# Why three paths interfere only in pairs: Sorkin's third-order term

Three alternative routes $A$, $B$, $C$ lead from a prepared state to a final measurement outcome. Each route can be opened or blocked, which gives eight settings. With $P_S$ the probability of the final outcome when the set $S$ is open, and $P_0$ the value with every route blocked, Sorkin's third-order interference term is

$$I_3=P_{ABC}-P_{AB}-P_{AC}-P_{BC}+P_A+P_B+P_C-P_0 .$$

The Born rule gives $I_3=0$ for every state and every phase. The derivation below also shows which errors leave this zero intact, which ones spoil it, and how strongly a changed probability rule would show up.

## 1. Premises

The three-level spin of a nitrogen-vacancy (NV) centre in diamond is modelled as a three-dimensional Hilbert space with orthonormal states $|A\rangle$, $|B\rangle$, $|C\rangle$. These levels play the part of the routes. The premises are:

1. **Preparation.** Every run starts in the same density operator $\rho$, whatever the setting $S$.
2. **Filter.** Opening the set $S$ means a projective measurement with the two projectors $\Pi_S=\sum_{j\in S}|j\rangle\langle j|$ and $1-\Pi_S$. A run counts as passed if the first outcome occurs.
3. **Born rule and state update.** The filter is passed with probability $\mathrm{Tr}(\Pi_S\rho)$, and the state afterwards is $\Pi_S\rho\,\Pi_S/\mathrm{Tr}(\Pi_S\rho)$.
4. **Final measurement.** A unitary $U$ follows, then a projective measurement with projector $F$. Neither depends on $S$.

A **click** is the joint event "filter passed and outcome $F$ found". All probabilities $P_S$ refer to this joint event and are counted relative to all runs started.

## 2. The click probability is a sum over pairs

Put $E=U^\dagger F U$, which is Hermitian. The probability of $F$, given that the filter was passed, is $\mathrm{Tr}(E\,\Pi_S\rho\,\Pi_S)/\mathrm{Tr}(\Pi_S\rho)$. Multiplying by the probability of passing removes the denominator:

$$P_S=\mathrm{Tr}(E\,\Pi_S\,\rho\,\Pi_S).$$

If the probability of passing is zero, the positive operator $\Pi_S\rho\,\Pi_S$ has zero trace and therefore vanishes, so the formula still holds.

The projector $\Pi_S$ appears twice. Writing out both sums gives

$$P_S=\sum_{j\in S}\sum_{k\in S}M_{jk},\qquad M_{jk}=\langle j|\rho|k\rangle\langle k|E|j\rangle .$$

Since $\rho$ and $E$ are Hermitian, $M_{kj}=M_{jk}^*$. The numbers $M_{jk}$ do not depend on $S$. The setting decides which of them enter the sum, and nothing else.

For a pure preparation $\rho=|\psi\rangle\langle\psi|$ and a pure final test $E=|\varphi\rangle\langle\varphi|$, define the route amplitudes $a_j=\langle\varphi|j\rangle\langle j|\psi\rangle$. Then $M_{jk}=a_ja_k^*$ and

$$P_S=\Big|\sum_{j\in S}a_j\Big|^2 .$$

## 3. The third-order term vanishes

With one route open, $P_A=M_{AA}$, and likewise for $B$ and $C$. With every route blocked, $P_0=0$. With two routes open,

$$P_{AB}=P_A+P_B+2\,\mathrm{Re}\,M_{AB}.$$

The second-order term is therefore

$$I_2^{AB}=P_{AB}-P_A-P_B+P_0=2\,\mathrm{Re}\,M_{AB},$$

which is the familiar two-path interference. With three routes open, the double sum has three diagonal terms and three conjugate pairs:

$$P_{ABC}=P_A+P_B+P_C+I_2^{AB}+I_2^{AC}+I_2^{BC}.$$

The three two-route probabilities add up to

$$P_{AB}+P_{AC}+P_{BC}=2(P_A+P_B+P_C)+I_2^{AB}+I_2^{AC}+I_2^{BC},$$

because each route belongs to two pairs. Subtracting this line from the previous one cancels all interference terms and leaves $-(P_A+P_B+P_C)$. The single-route terms in $I_3$ cancel that remainder, and $P_0=0$. Hence

$$\boxed{I_3=0}$$

for every $\rho$ and every $E$ that satisfy the premises. The three-route probability is fixed by the settings with one and two open routes.

## 4. All higher orders vanish too

Take a system with $n$ orthonormal levels as routes, under the same premises. The term of order $n$ is

$$I_n=\sum_{T}(-1)^{n-|T|}P_T ,$$

where $T$ runs over all subsets of the $n$ routes and $|T|$ is the number of open routes. For $n=3$ this is the definition given at the start.

Insert the double sum for $P_T$ and collect the factor of one particular $M_{jk}$. Let $m$ be the number of distinct labels among $j$ and $k$, so $m=1$ or $m=2$. The term $M_{jk}$ occurs in $P_T$ when $T$ contains these $m$ labels. The other $n-m$ routes may be open or blocked. If $r$ of them are open, then $|T|=m+r$, and there are $\binom{n-m}{r}$ such sets. By the binomial theorem the factor is

$$\sum_{r=0}^{n-m}\binom{n-m}{r}(-1)^{n-m-r}=(1-1)^{n-m}.$$

This is zero whenever $n>m$. Since $m\le 2$, every factor vanishes for $n\ge 3$, and so $I_n=0$ for all $n\ge3$.

The counting gives a rule for later use: **a contribution that depends on the settings of at most two routes drops out of $I_3$.**

## 5. What preserves the zero and what spoils it

**Leaky filter and constant background: harmless.** Let an open level $j$ be transmitted with amplitude factor $t_j$ and a blocked one with factor $\epsilon_j$, both of modulus at most 1 and independent of the settings of the other levels. For pure $\psi$ and $\varphi$ the total amplitude is

$$\alpha_S=\alpha_0+\sum_{j\in S}(t_j-\epsilon_j)a_j,\qquad \alpha_0=\sum_j\epsilon_ja_j .$$

Let false clicks add a probability $b$ that does not depend on $S$. Then $P_S=b+|\alpha_S|^2$. Multiplied out, this contains terms with no label, one label or two labels, so the counting rule gives $I_3=0$ again. Now, however, $P_0=b+|\alpha_0|^2$ need not be zero. Leaving out the all-blocked setting would produce a false result of size $P_0$.

**Renormalised data: harmful.** Suppose each count is divided by the number of runs that passed the filter, instead of the number of runs started. Take

$$|\psi\rangle=\frac{|A\rangle+|B\rangle+|C\rangle}{\sqrt3},\qquad |\varphi\rangle=\frac{|A\rangle+|B\rangle-|C\rangle}{\sqrt3}.$$

The amplitudes are $a_A=a_B=1/3$ and $a_C=-1/3$. The joint probabilities are $P_{ABC}=1/9$, $P_{AB}=4/9$, $P_{AC}=P_{BC}=0$ and $1/9$ for each single route, so $I_3=1/9-4/9+3/9=0$. The filter is passed with probability 1, 2/3 or 1/3 for three, two or one open levels. With the divided values the same combination becomes

$$\frac19-\frac{4/9}{2/3}+3\cdot\frac{1/9}{1/3}=\frac49 ,$$

where the all-blocked setting, which no run passes, is assigned the value zero. The division introduces a factor that depends on all three settings at once, and the counting rule no longer applies.

**Nonlinear readout: harmful.** Let the readout report

$$R=P-\eta P(1-P)=(1-\eta)P+\eta P^2,\qquad 0\le\eta\le1,$$

which is correct at $P=0$ and $P=1$ but bends in between. The linear part gives zero. The square of a double sum contains terms with three distinct labels, and these can survive. Two cases are needed below:

- **In phase**, $a_A=a_B=a_C=1/3$. The probabilities are 1, 4/9 and 1/9 for three, two and one open levels, and the false term is $\eta\,[1-3(4/9)^2+3(1/9)^2]=4\eta/9$.
- **One phase flipped**, $a_C=-1/3$. The false term is $\eta\,[(1/9)^2-(4/9)^2+3(1/9)^2]=-4\eta/27$.

## 6. How a different probability rule would show up

To give the zero a scale, replace the Born rule for the click by the test rule

$$P_S=|\alpha_S|^{p},\qquad p=2+\delta,\quad p>1,$$

with $\alpha_S=\sum_{j\in S}a_j$, and give "no click" the probability $1-P_S$. By the Cauchy–Schwarz inequality $|\alpha_S|\le1$, so both numbers lie between 0 and 1. The Born rule is $\delta=0$. The signal is stated as the ratio

$$\kappa=\frac{I_3}{|I_2^{AB}|+|I_2^{AC}|+|I_2^{BC}|}.$$

**In phase.** Let all three amplitudes equal $s>0$. Then $P_S=s^p$, $(2s)^p$ or $(3s)^p$ for one, two or three open levels, and

$$I_3=s^p\,g(p),\qquad g(p)=3^p-3\cdot2^p+3 .$$

Each second-order term is $s^p(2^p-2)$, which is positive for $p>1$. The common factor $s^p$ cancels:

$$\kappa=\frac{3^p-3\cdot2^p+3}{3(2^p-2)} .$$

At $p=2$ the numerator is $9-12+3=0$ and the denominator is 6. Because the numerator vanishes there, the first-order change of $\kappa$ comes from the numerator's derivative alone. With $g'(p)=3^p\ln3-3\cdot2^p\ln2$,

$$I_3\simeq s^2(9\ln3-12\ln2)\,\delta,\qquad \kappa\simeq\frac{9\ln3-12\ln2}{6}\,\delta .$$

The coefficient of $\delta$ in $\kappa$ is 0.262. It is positive because $9\ln3=3\ln27$ exceeds $12\ln2=3\ln16$.

The function $g$ has a second zero, at $p=1$, since $3-6+3=0$. There are no further ones: $g'(p)=2^p[(3/2)^p\ln3-3\ln2]$ has an increasing bracket and so at most one zero, and by Rolle's theorem $g$ has at most two. A rule with $p$ close to 1 would therefore give an in-phase $I_3$ close to zero although it is far from the Born rule.

**One phase flipped.** Let the amplitudes be $s$, $s$, $-s$. Now $P_{ABC}=s^p$, $P_{AB}=(2s)^p$ and $P_{AC}=P_{BC}=0$, so

$$I_3=s^p(1-2^p+3)=s^p(4-2^p).$$

This vanishes at $p=2$ and nowhere else, because $2^p$ is increasing. The second-order terms are $s^p(2^p-2)$, $-2s^p$ and $-2s^p$, and their moduli add up to $s^p(2^p+2)$. Hence

$$\kappa=\frac{4-2^p}{2^p+2}\simeq-\frac{2\ln2}{3}\,\delta .$$

The coefficient is −0.462, larger in modulus than the in-phase one. Flipping one phase removes the false zero at $p=1$ and, for small $|\delta|$, strengthens the signal.

Below $p=2$ the in-phase curve dips only slightly under zero and returns to it at $p=1$, while the flipped curve keeps rising as $p$ falls. Plotted is $I_3/s^p$ against the exponent $p$ for three amplitudes of equal modulus $s$, so that the curves hold for any $s$. They meet at zero only at the Born value $p=2$.

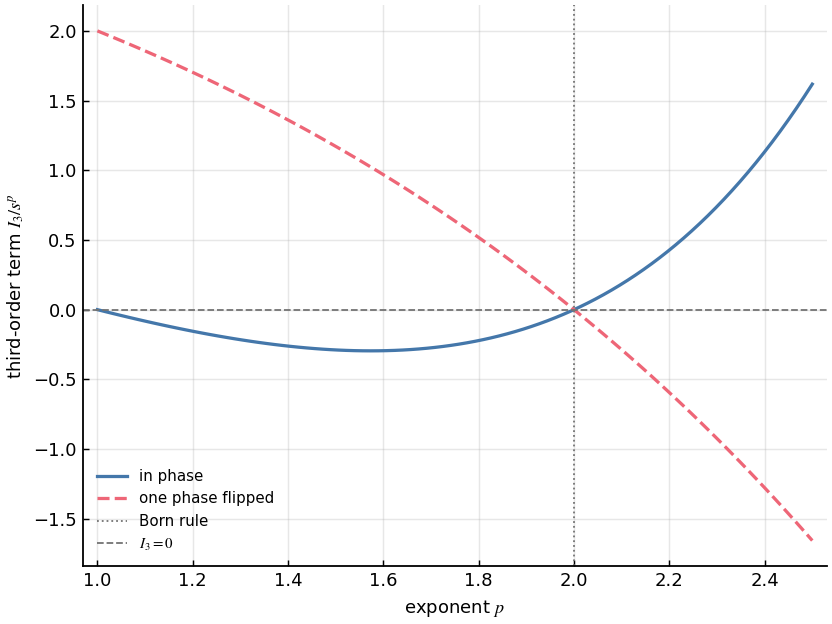

## 7. Numerical illustration: planning a test on the NV spin

The model spin is prepared in $|\psi\rangle=(|A\rangle+|B\rangle+|C\rangle)/\sqrt3$. The final test projects either on the same state (in phase) or on $(|A\rangle+|B\rangle-|C\rangle)/\sqrt3$ (flipped). All amplitudes then have modulus $s=1/3$. Filter and readout are taken as ideal, and the deviation to be detected is assumed to be $\delta=$ 0.01.

**Number of runs.** Each of the eight settings gets $N$ independent runs, and $P_S$ is estimated by the fraction of clicks. This fraction has variance $P_S(1-P_S)/N$. The eight fractions enter $I_3$ with factors $\pm1$, so their variances add:

$$\sigma^2=\frac{V}{N},\qquad V=\sum_SP_S(1-P_S).$$

With the Born values, $V=3\cdot\frac49\cdot\frac59+3\cdot\frac19\cdot\frac89$ in phase and $V=\frac49\cdot\frac59+4\cdot\frac19\cdot\frac89$ when flipped. Requiring that the expected $|I_3|$ equal $z=$ 3 of these standard deviations gives

$$N=\frac{z^2V}{I_3^2}.$$

**Readout linearity.** Setting the false term of Section 5 equal to the expected $I_3$ gives the bend $\eta$ that would imitate the deviation: $\eta=9I_3/4$ in phase and $\eta=-27I_3/4$ when flipped.

| Quantity | In phase | One phase flipped |
|---|---|---|
| $P_{ABC}$ | 1 | 0.109897 |
| $P_{AB}$ | 0.442646 | 0.442646 |
| $P_{AC}$, $P_{BC}$ | 0.442646 | 0 |
| $P_A$, $P_B$, $P_C$ | 0.109897 | 0.109897 |
| $P_0$ | 0 | 0 |
| $I_3$ | 0.00175 | −0.00306 |
| $\kappa$ | 0.00262 | −0.00462 |
| $V$ | 1.04 | 0.642 |
| $N$ per setting | 3.04 × 10⁶ | 6.18 × 10⁵ |
| Runs in all eight settings | 2.43 × 10⁷ | 4.94 × 10⁶ |
| Imitating bend $\eta$ | 0.00394 | 0.0206 |

The values of $\kappa$ come from the full expressions and agree with the first-order formulas to within one percent. In this model the flipped setting needs fewer than a quarter of the runs and tolerates a larger readout bend. Since the two imitating values of $\eta$ differ, no single bend can reproduce the expected $I_3$ in both settings.